# How far does a charge disturbance spread among floating buried bitlines?

**Question.** I model the buried bitlines of a vertical-channel DRAM array as a long row of identical parallel lines. During charge sharing all of them float. Each has a capacitance $C_0$ to nodes at fixed potential, with its opened cell capacitor included, and a capacitance $C_c$ to each of its two neighbours. One cell delivers a charge $q$ to its bitline. What voltage appears on that line and on the $n$-th line beside it? Over how many lines does the disturbance spread, and what does this do to the read signal when all the other cells deliver charge too?

---

**Answer.** The voltage falls geometrically with distance from the line that receives the charge:

$$
v_n=\frac{q\,L^{|n|}}{\sqrt{C_0(C_0+4C_c)}},\qquad
L=\frac{C_0+2C_c-\sqrt{C_0(C_0+4C_c)}}{2C_c}.
$$

The derivation writes one charge balance per line, solves the resulting difference equation, and fixes the amplitude on the line that receives the charge.

## 1. Premises and the meaning of $v_n$ and $q$

Number the bitlines by integers $n$, with $n=0$ for the line that receives the charge. The premises are:

1. All capacitances are linear, and they are the same for every line, with $C_0>0$ and $C_c>0$.
2. A bitline couples to its two nearest neighbours and to nodes of prescribed potential (substrate, wordlines, shields). A storage node couples to the capacitor plate, also of prescribed potential, through $C_s$.
3. The selected wordline opens one cell on every bitline. An open access transistor acts as an ideal switch, so that bitline and storage node reach a common potential. A closed one passes no charge.
4. Before the wordline rises, all bitlines are precharged to the same potential $V_p$ and then disconnected. No charge leaks away, and the sense amplifiers are still off.

Let $C_b$ be the capacitance of a bitline to the fixed nodes without its cell. Once the cell is open, bitline and storage node form one conductor, and

$$
C_0=C_b+C_s .
$$

Now compare two reads with the same wordline waveform. In the *reference read* every cell stores the potential $V_p$. In the *actual read* the cell on line 0 stores $V_p+\Delta V$, and all others store $V_p$ as before. Let $U_n^{\rm ref}$ and $U_n$ be the final potentials of line $n$ in the two reads, and define

$$
v_n=U_n-U_n^{\rm ref}.
$$

The precharged bitlines carry the same charges in both reads, because their own potentials and those of the fixed nodes agree. The storage node of line 0 carries an additional charge in the actual read. This is the injected charge:

$$
q=C_s\,\Delta V .
$$

It can have either sign.

## 2. Charge balance of one line

Let $C_f$ be the capacitance from a merged conductor to fixed node $f$, whose final potential is $U_f$, so that $\sum_f C_f=C_0$. The charge on conductor $n$ after the cell has opened is

$$
Q_n=\sum_f C_f(U_n-U_f)+C_c(U_n-U_{n-1})+C_c(U_n-U_{n+1}).
$$

The same equation holds for the reference read, with the same $U_f$. Subtracting the two removes every $U_f$, and with them the voltage step of the wordline. The charge of each merged conductor is conserved, so the difference of the charges is $q$ on line 0 and zero elsewhere:

$$
(C_0+2C_c)\,v_n-C_c\,(v_{n-1}+v_{n+1})=q\,\delta_{n0}. \tag{1}
$$

Here $\delta_{n0}$ is 1 for $n=0$ and 0 otherwise.

## 3. Solution away from the charged line

For $n\neq0$ the right side of (1) vanishes. The trial form $v_n=x^n$ gives, after division by $x^{n-1}$,

$$
C_c x^2-(C_0+2C_c)x+C_c=0. \tag{2}
$$

The discriminant is

$$
(C_0+2C_c)^2-4C_c^2=C_0^2+4C_0C_c=C_0(C_0+4C_c)>0,
$$

so there are two distinct real roots. Their product is 1 and their sum is $2+C_0/C_c$, which is positive. Both roots are therefore positive, and one lies below 1 and the other above it. The smaller root is

$$
L=\frac{C_0+2C_c-\sqrt{C_0(C_0+4C_c)}}{2C_c},\qquad 0<L<1, \tag{3}
$$

and the larger one is $1/L$.

In a long array we look for the bounded solution; section 5 obtains it as the limit of finite arrays. To the right of line 0 boundedness excludes the growing powers $L^{-n}$, and to the left it excludes $L^{n}$. Both sides must join at the same $v_0$, hence

$$
v_n=v_0\,L^{|n|}.
$$

## 4. Amplitude on the charged line

At $n=0$ both neighbours have the voltage $v_0L$, and (1) becomes

$$
(C_0+2C_c-2C_cL)\,v_0=q .
$$

By (3), $2C_cL=C_0+2C_c-\sqrt{C_0(C_0+4C_c)}$. The bracket is thus the square root itself, and

$$
v_0=\frac{q}{\sqrt{C_0(C_0+4C_c)}},\qquad
\boxed{\,v_n=\frac{q\,L^{|n|}}{\sqrt{C_0(C_0+4C_c)}}\,} \tag{4}
$$

This is the one bounded solution. The difference $w_n$ of two bounded solutions obeys (1) with zero on the right for *every* $n$, so $w_n=\alpha L^n+\beta L^{-n}$ along the whole row. Boundedness for $n\to+\infty$ requires $\beta=0$, and boundedness for $n\to-\infty$ requires $\alpha=0$.

**Sum of the voltages.** Add (1) over all $n$. The series converge because $L<1$, and the coupling terms cancel, which leaves

$$
\sum_{n=-\infty}^{\infty}v_n=\frac{q}{C_0}. \tag{5}
$$

The coupling spreads the voltage over the lines without changing its sum.

**Effective capacitance.** Line 0 responds as if it had the capacitance $\sqrt{C_0(C_0+4C_c)}$. This is the geometric mean of $C_0$ and $C_0+4C_c$, so it lies below their arithmetic mean $C_0+2C_c$. The latter is the capacitance that line 0 would have if its two neighbours were held at fixed potential. Floating neighbours therefore leave a larger voltage on line 0 than held ones do, and they carry a disturbance themselves.

## 5. What "long" means

Let the lines $n=\pm N$ be held at fixed potential, while the lines with $|n|<N$ float and have the same $C_0$ and $C_c$ as before. Then (1) holds for $|n|<N$ with $v_{\pm N}=0$. Write $L=e^{-\kappa}$ with $\kappa>0$. The sum of the roots of (2) gives

$$
C_0+2C_c=2C_c\cosh\kappa ,
$$

and their difference gives

$$
\sqrt{C_0(C_0+4C_c)}=2C_c\sinh\kappa .
$$

The form $v_n=B\sinh[\kappa(N-|n|)]$ satisfies (1) for $0<|n|<N$ and vanishes at the held lines. At $n=0$ we need

$$
2C_cB\left\{\cosh\kappa\,\sinh\kappa N-\sinh[\kappa(N-1)]\right\}=q .
$$

Since $\sinh[\kappa(N-1)]=\sinh\kappa N\cosh\kappa-\cosh\kappa N\sinh\kappa$, the braces equal $\sinh\kappa\cosh\kappa N$. Hence

$$
v_n^{(N)}=\frac{q}{2C_c\sinh\kappa}\,\frac{\sinh[\kappa(N-|n|)]}{\cosh\kappa N}
=v_n\,\frac{1-L^{2(N-|n|)}}{1+L^{2N}}, \tag{6}
$$

where $v_n$ is the infinite-array result (4). The finite system has no other solution: in its matrix each diagonal element $C_0+2C_c$ exceeds the sum of the magnitudes of the other elements in its row, which is at most $2C_c$, so the matrix is invertible.

For fixed $n$ the last factor in (6) tends to 1 as $N\to\infty$. This justifies the choice of the bounded solution. On line 0 the relative reduction caused by the held lines is

$$
1-\frac{v_0^{(N)}}{v_0}=\frac{2L^{2N}}{1+L^{2N}}. \tag{7}
$$

## 6. The range

Write $L^{|n|}=e^{-|n|/\lambda}$, where $\lambda=1/\kappa$ is the range in units of the bitline pitch. From $\cosh\kappa=1+C_0/(2C_c)$ and $\cosh\kappa-1=2\sinh^2(\kappa/2)$ it follows that $\sinh(\kappa/2)=\tfrac12\sqrt{C_0/C_c}$, so

$$
\lambda=\frac{1}{\ln(1/L)}=\frac{1}{2\,\operatorname{arsinh}\!\left(\tfrac12\sqrt{C_0/C_c}\right)}. \tag{8}
$$

The range depends on the ratio $C_c/C_0$ alone and grows with it. Two limits follow:

- For $C_c/C_0\to0$, equation (3) gives $L\to C_c/C_0$. Each further line reduces the voltage by this small factor.
- For $C_c/C_0\to\infty$, the argument of the inverse hyperbolic sine tends to zero, and $\lambda\to\sqrt{C_c/C_0}$. The disturbance then covers many lines.

If a voltage magnitude $v_{\rm th}<|v_0|$ is set as a threshold, line $n$ stays below it when

$$
|n|>\lambda\ln\frac{|v_0|}{v_{\rm th}}. \tag{9}
$$

A shortcut is to treat line 1 as a capacitive divider between line 0 and fixed surroundings, with line 2 held. This gives $v_1/v_0=C_c/(C_0+2C_c)$. With line 2 floating, (2) yields instead

$$
L=\frac{C_c}{C_0+2C_c}\,(1+L^2),
$$

so the divider underestimates the ratio by the factor $1+L^2$. The excess comes from line 2, whose potential moves in the same direction.

## 7. All cells deliver charge at once

Let the cell on line $m$ deliver $q_m$, with all $|q_m|$ at most $|q|$. Equation (1) is linear, so the responses add:

$$
v_n=\sum_{m=-\infty}^{\infty}\frac{q_m\,L^{|n-m|}}{\sqrt{C_0(C_0+4C_c)}} .
$$

The series converges and is bounded because $\sum_m L^{|n-m|}$ is finite. Three data patterns with $q_0=q$ give simple signals on line 0.

**All cells equal.** With $q_m=q$ all lines move together, no coupling capacitor changes its voltage, and $v_0=q/C_0$.

**Alternating cells.** With $q_m=(-1)^m q$ the solution is $v_n=(-1)^n v_0$. Inserting it into (1), with $q_n$ on the right side, gives $v_0=q/(C_0+4C_c)$.

**All others opposite.** Every weight $L^{|m|}$ is positive, so the signal of line 0 is smallest, counted in the direction of $q$, when $q_m=-q$ for all $m\neq0$. This pattern is twice the single charge $q$ on line 0 minus the pattern of equal cells:

$$
v_0^{\rm worst}=\frac{2q}{\sqrt{C_0(C_0+4C_c)}}-\frac{q}{C_0}. \tag{10}
$$

It keeps the sign of $q$ if $2C_0>\sqrt{C_0(C_0+4C_c)}$. Squaring and dividing by $C_0$ gives $4C_0>C_0+4C_c$, that is

$$
C_c<\tfrac34\,C_0 .
$$

Above this bound, a sense amplifier that compares line 0 with its reference-read potential would find the wrong sign for this pattern.

## 8. Numerical illustration: a model array of buried bitlines

Take a model vertical-channel array with these assumed parameters: $C_b=$ 14 fF from each buried bitline to the fixed nodes, $C_s=$ 8 fF for the cell capacitor, $C_c=$ 6 fF between neighbouring bitlines, and a stored potential that differs from the precharge by $\Delta V=$ 0.5 V. All results below belong to this model.

The capacitance to fixed nodes is $C_0=C_b+C_s=$ 22 fF. The injected charge $q=C_s\Delta V$ amounts to 2.50 × 10⁴ elementary charges. The effective capacitance of line 0 is

$\sqrt{C_0(C_0+4C_c)}=$ 31.8 fF,

and the attenuation per line is $L=$ 0.182. The divider shortcut would give 0.176. Equation (4) yields:

| Line | $v_n$ in mV | $v_n/v_0$ |
|---|---|---|
| $n=0$ | 126 | 1 |
| $n=\pm1$ | 22.9 | 0.182 |
| $n=\pm2$ | 4.18 | 0.0332 |
| $n=\pm3$ | 0.762 | 0.00606 |

The range is $\lambda=$ 0.588 bitline pitches. For a chosen threshold of 1 mV, condition (9) requires $|n|>$ 2.84, so line 3 is the first on each side that stays below it.

With the neighbours of line 0 held at fixed potential, its signal would be $q/(C_0+2C_c)=$ 118 mV, which is less than the 126 mV obtained with floating neighbours. If instead the lines $n=\pm4$ are held and those between them float, (7) gives a relative reduction of $v_0$ by 2.4 × 10⁻⁶.

The data patterns of section 7 change the signal on line 0 as follows:

| Charges on the other lines | Signal on line 0 in mV |
|---|---|
| all equal to $q$ | 182 |
| none | 126 |
| alternating in sign | 87.0 |
| all equal to $-q$ | 69.7 |

Here $C_c/C_0=$ 0.273 lies below $\tfrac34$, so the signal keeps its sign even for the last pattern. Relative to a single delivered charge, that pattern leaves a fraction 0.554 of the signal.

Only the curve for the pattern with all other charges equal to $-q$ crosses zero, at $C_c=\tfrac34C_0=$ 16.5 fF. The plot shows the signal on line 0 against $C_c$ for the four patterns of the table, with $C_b=$ 14 fF, $C_s=$ 8 fF and $\Delta V=$ 0.5 V held fixed. With all cells equal the signal does not depend on $C_c$, while in the other three cases it falls as the coupling grows.

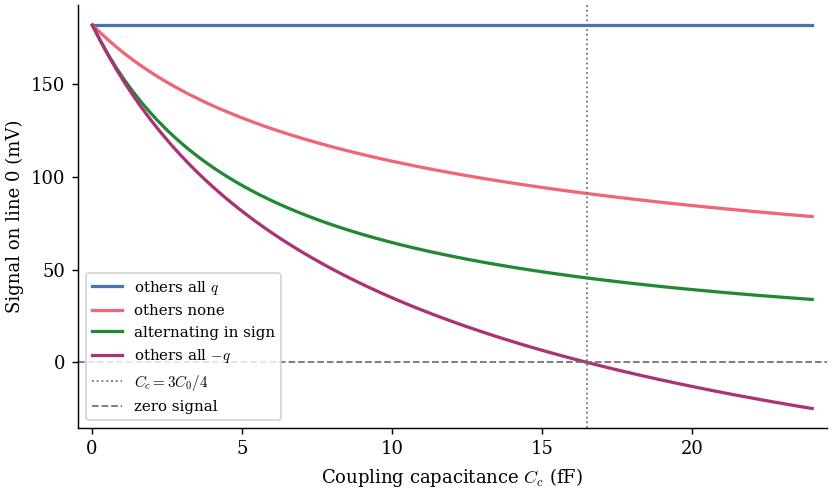

